# Reading a Wigner crystal backwards: permittivity from lattice zeta functions

Two runs of a static-lattice calculation model electrons at a MgZnO/ZnO interface. One run holds the electrons on a triangular lattice, the other on a square lattice, but the labels have been lost. The energies per electron below are made for this exercise and rounded to the last digit shown.

| Density (cm$^{-2}$) | Run A (meV) | Run B (meV) |
|---|---|---|
| 2.5 × 10⁹ | -0.890 | -0.899 |
| 10¹⁰ | -2.523 | -2.540 |

**Your task:** find which run is triangular, the relative permittivity $\kappa$, and the site energy $E_0$.

**Premises.** The electrons are classical point charges at rest in one plane, inside a uniform dielectric. A uniform coplanar background of opposite charge neutralises them. $E_0$ is the same for both lattices and both densities. The densities $n$ are exact settings of the calculation. SI units are used.

## 1. Set up the energy

Measure lengths in units of $n^{-1/2}$, so that each electron occupies unit area. Per electron, the repulsion between electrons gives $\frac12\sum'1/R$, the attraction to the background gives $-\int d^2r/r$, and the background's self-energy gives $+\frac12\int d^2r/r$. The prime omits $R=0$. Hence

$$E=E_0+\frac{e^2\sqrt n}{4\pi\varepsilon_0\kappa}\,\frac U2,\qquad U=\sum_{R\ne0}\frac1R-\int\frac{d^2r}{r}.$$

Both parts of $U$ diverge, so their difference needs a convention. Write

$$\frac1R=\int_0^\infty t^{-1/2}e^{-\pi tR^2}\,dt,$$

subtract the background at each fixed $t$, and integrate over $t$ last.

**Stop and predict.** What does the background contribute at fixed $t$?

It contributes $-\int d^2r\,e^{-\pi tr^2}=-1/t$. With $\theta(t)=\sum_R e^{-\pi tR^2}$, including $R=0$,

$$U=\int_0^\infty t^{-1/2}\left[\theta(t)-1-\frac1t\right]dt.$$

Poisson summation gives $\theta(t)=t^{-1}\sum_G e^{-\pi G^2/t}$, where $G$ runs over the dual lattice. Thus $\theta-1/t$ vanishes exponentially as $t\to0$, while $\theta-1$ vanishes exponentially as $t\to\infty$. The integral converges at both ends.

## 2. Turn the background into a continuation

For $\mathrm{Re}\,s>1$ define $Z(s)=\sum_{R\ne0}R^{-2s}$. The same Gaussian integral gives

$$\pi^{-s}\Gamma(s)Z(s)=\int_0^\infty t^{s-1}[\theta(t)-1]\,dt.$$

On $0<t<1$, separate the term $1/t$ from $\theta$. Its integral is $1/(s-1)$, and the remaining integrals converge for $\mathrm{Re}\,s>0$. This continues $Z$ past its pole at $s=1$.

**Stop and predict.** How can $1/(s-1)$ be written as an integral when $0<\mathrm{Re}\,s<1$?

It equals $-\int_1^\infty t^{s-2}dt$. The background term therefore reappears on the rest of the axis:

$$\pi^{-s}\Gamma(s)Z(s)=\int_0^\infty t^{s-1}\left[\theta(t)-1-\frac1t\right]dt .$$

At $s=\frac12$ the prefactor is 1, so $U=Z(\tfrac12)$. The neutralising background is the analytic continuation.

## 3. Factor the lattice sums

In these units $R^2=\frac{2}{\sqrt3}(i^2+ij+j^2)$ for the triangular lattice and $R^2=i^2+j^2$ for the square one. The classical representation theorems state that a positive integer $k$ is represented $6\sum_{d|k}\chi_{-3}(d)$ times by the first integer form and $4\sum_{d|k}\chi_{-4}(d)$ times by the second. Here $\chi_{-3}(d)$ is $1,-1,0$ for $d\equiv1,2,0$ modulo 3. The character $\chi_{-4}(d)$ is $1,-1$ for $d\equiv1,3$ modulo 4, and 0 for even $d$.

**Stop and predict.** What happens to the double sum over $k$ and its divisors $d$?

Setting $k=md$ splits it into a product:

$$Z_\triangle(s)=6\left(\tfrac{\sqrt3}{2}\right)^s\zeta(s)L_{-3}(s),\qquad Z_\square(s)=4\,\zeta(s)\beta(s),$$

where $L_{-3}(s)=\sum_d\chi_{-3}(d)d^{-s}$ and $\beta(s)=\sum_d\chi_{-4}(d)d^{-s}$. Continuation carries these products to $s=\frac12$. Write $U/2=-c$. Then

$$c_\triangle=-3\left(\tfrac{\sqrt3}{2}\right)^{1/2}\zeta(\tfrac12)L_{-3}(\tfrac12),\qquad c_\square=-2\,\zeta(\tfrac12)\beta(\tfrac12).$$

Summing geometric series under the Gamma integral, then setting $t=u^2$, gives the two $L$-values:

$$L_{-3}(\tfrac12)=\frac2{\sqrt\pi}\int_0^\infty\frac{du}{1+2\cosh u^2},\qquad \beta(\tfrac12)=\frac2{\sqrt\pi}\int_0^\infty\frac{du}{2\cosh u^2}.$$

With $\zeta(\frac12)=$ −1.46035, $L_{-3}(\frac12)=$ 0.480868 and $\beta(\frac12)=$ 0.667691, the constants are $c_\triangle=$ 1.9605 and $c_\square=$ 1.9501. At equal density the triangular lattice has the lower energy.

## 4. Identify the runs

The model is now $E=E_0-c\,e^2\sqrt n/(4\pi\varepsilon_0\kappa)$.

**Stop and predict.** Which combination of the data depends on neither $E_0$ nor $\kappa$?

Let $D=E(n_1)-E(n_2)$ within one run. Subtraction removes $E_0$, and the ratio $D_B/D_A=c_B/c_A$ removes $\kappa$. The data give $D_A=$ 1.633 meV and $D_B=$ 1.641 meV.

Each energy may be wrong by at most $\delta=$ 5 × 10⁻⁴ meV, half a unit in the last digit, so each $D$ may be wrong by $2\delta$. The ratio consequently lies between

$$\frac{D_B-2\delta}{D_A+2\delta}\quad\text{and}\quad\frac{D_B+2\delta}{D_A-2\delta},$$

that is, between 1.0037 and 1.0061. If B is triangular, the ratio should be 1.0053, which lies inside. If A is triangular, it should be 0.99470, which lies outside. **Run B is triangular and run A is square.**

The largest rounding error $\delta$ is varied in the plot, with the four tabulated energies held fixed, and the two curves bound the ratio $D_B/D_A$. At the table's $\delta$, only the value for a triangular run B lies between them. The value for a triangular run A would enter only at $\delta=$ 0.0042 meV, where the lower bound reaches it.

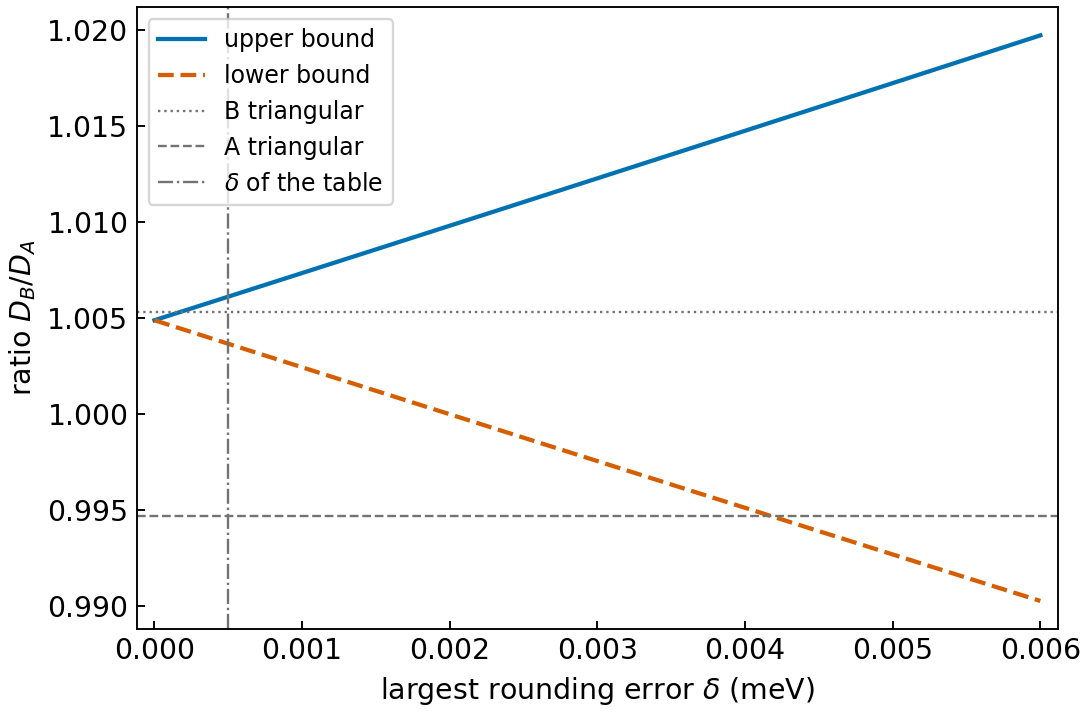

## 5. Infer the two parameters

Add the two differences, $S=D_A+D_B$, and solve for $\kappa$:

$$\kappa=\frac{(c_\triangle+c_\square)\,e^2(\sqrt{n_2}-\sqrt{n_1})}{4\pi\varepsilon_0\,S}.$$

**Stop and predict.** Since $n_2=4n_1$, how can $E_0$ be found without $\kappa$?

The Madelung term doubles from $n_1$ to $n_2$, so $E_0=2E(n_1)-E(n_2)$ in each run. Averaging the runs gives

$$E_0=\tfrac12\left(2E_{A1}-E_{A2}+2E_{B1}-E_{B2}\right).$$

The results are $\kappa=$ 8.600 and $E_0=$ 0.7425 meV. Put back into the model, they reproduce all four energies to within $\delta$.

## 6. Carry the errors through

**Worst case.** Four roundings enter $S$ with coefficients $\pm1$, so $|\Delta S|\le4\delta$. Because $\kappa\propto1/S$,

$$|\Delta\kappa|\le\kappa\,\frac{4\delta}{S-4\delta},\qquad |\Delta E_0|\le\tfrac12(2+1+2+1)\delta=3\delta .$$

These bounds are 0.005 for $\kappa$ and 0.0015 meV for $E_0$.

**Stop and predict.** If a rounding error raises $E_{A1}$, do $\kappa$ and $E_0$ move together?

They move oppositely: $S$ and $E_0$ rise, so $\kappa$ falls. For independent errors spread uniformly over $\pm\delta$, each has standard deviation $\sigma=\delta/\sqrt3$. In the order $A1,B1,A2,B2$, the coefficients are $(1,1,-1,-1)$ for $S$ and $(1,1,-\frac12,-\frac12)$ for $E_0$. Therefore

$$\mathrm{var}\,S=4\sigma^2,\qquad \mathrm{var}\,E_0=\tfrac52\sigma^2,\qquad \mathrm{cov}(S,E_0)=3\sigma^2.$$

To first order $\Delta\kappa/\kappa=-\Delta S/S$. The standard errors are then $2\kappa\sigma/S=$ 0.0015 for $\kappa$ and $\sqrt{5/2}\,\sigma=$ 4.6 × 10⁻⁴ meV for $E_0$, with correlation $-3/\sqrt{10}$.

## 7. Translate to $r_s$

Take the electron mass as the compiled ZnO value, $m^*=$ 0.24 $m_e$ (Karazhanov 2005). Define $a_B^*=4\pi\varepsilon_0\kappa\hbar^2/(m^*e^2)$, $\mathrm{Ry}^*=e^2/(8\pi\varepsilon_0\kappa a_B^*)$ and $r_s=1/(a_B^*\sqrt{\pi n})$. Then

$$E-E_0=-\frac{2c}{\sqrt\pi}\,\frac{\mathrm{Ry}^*}{r_s}.$$

The coefficient $-2c/\sqrt\pi$ is −2.2122 for the triangular lattice and −2.2005 for the square one.

At the higher density the model gives $r_s=$ 29.75. With $m^*$ held fixed, $r_s\propto1/\kappa\propto S$, so its worst-case rounding error is $4\delta r_s/S=$ 0.02.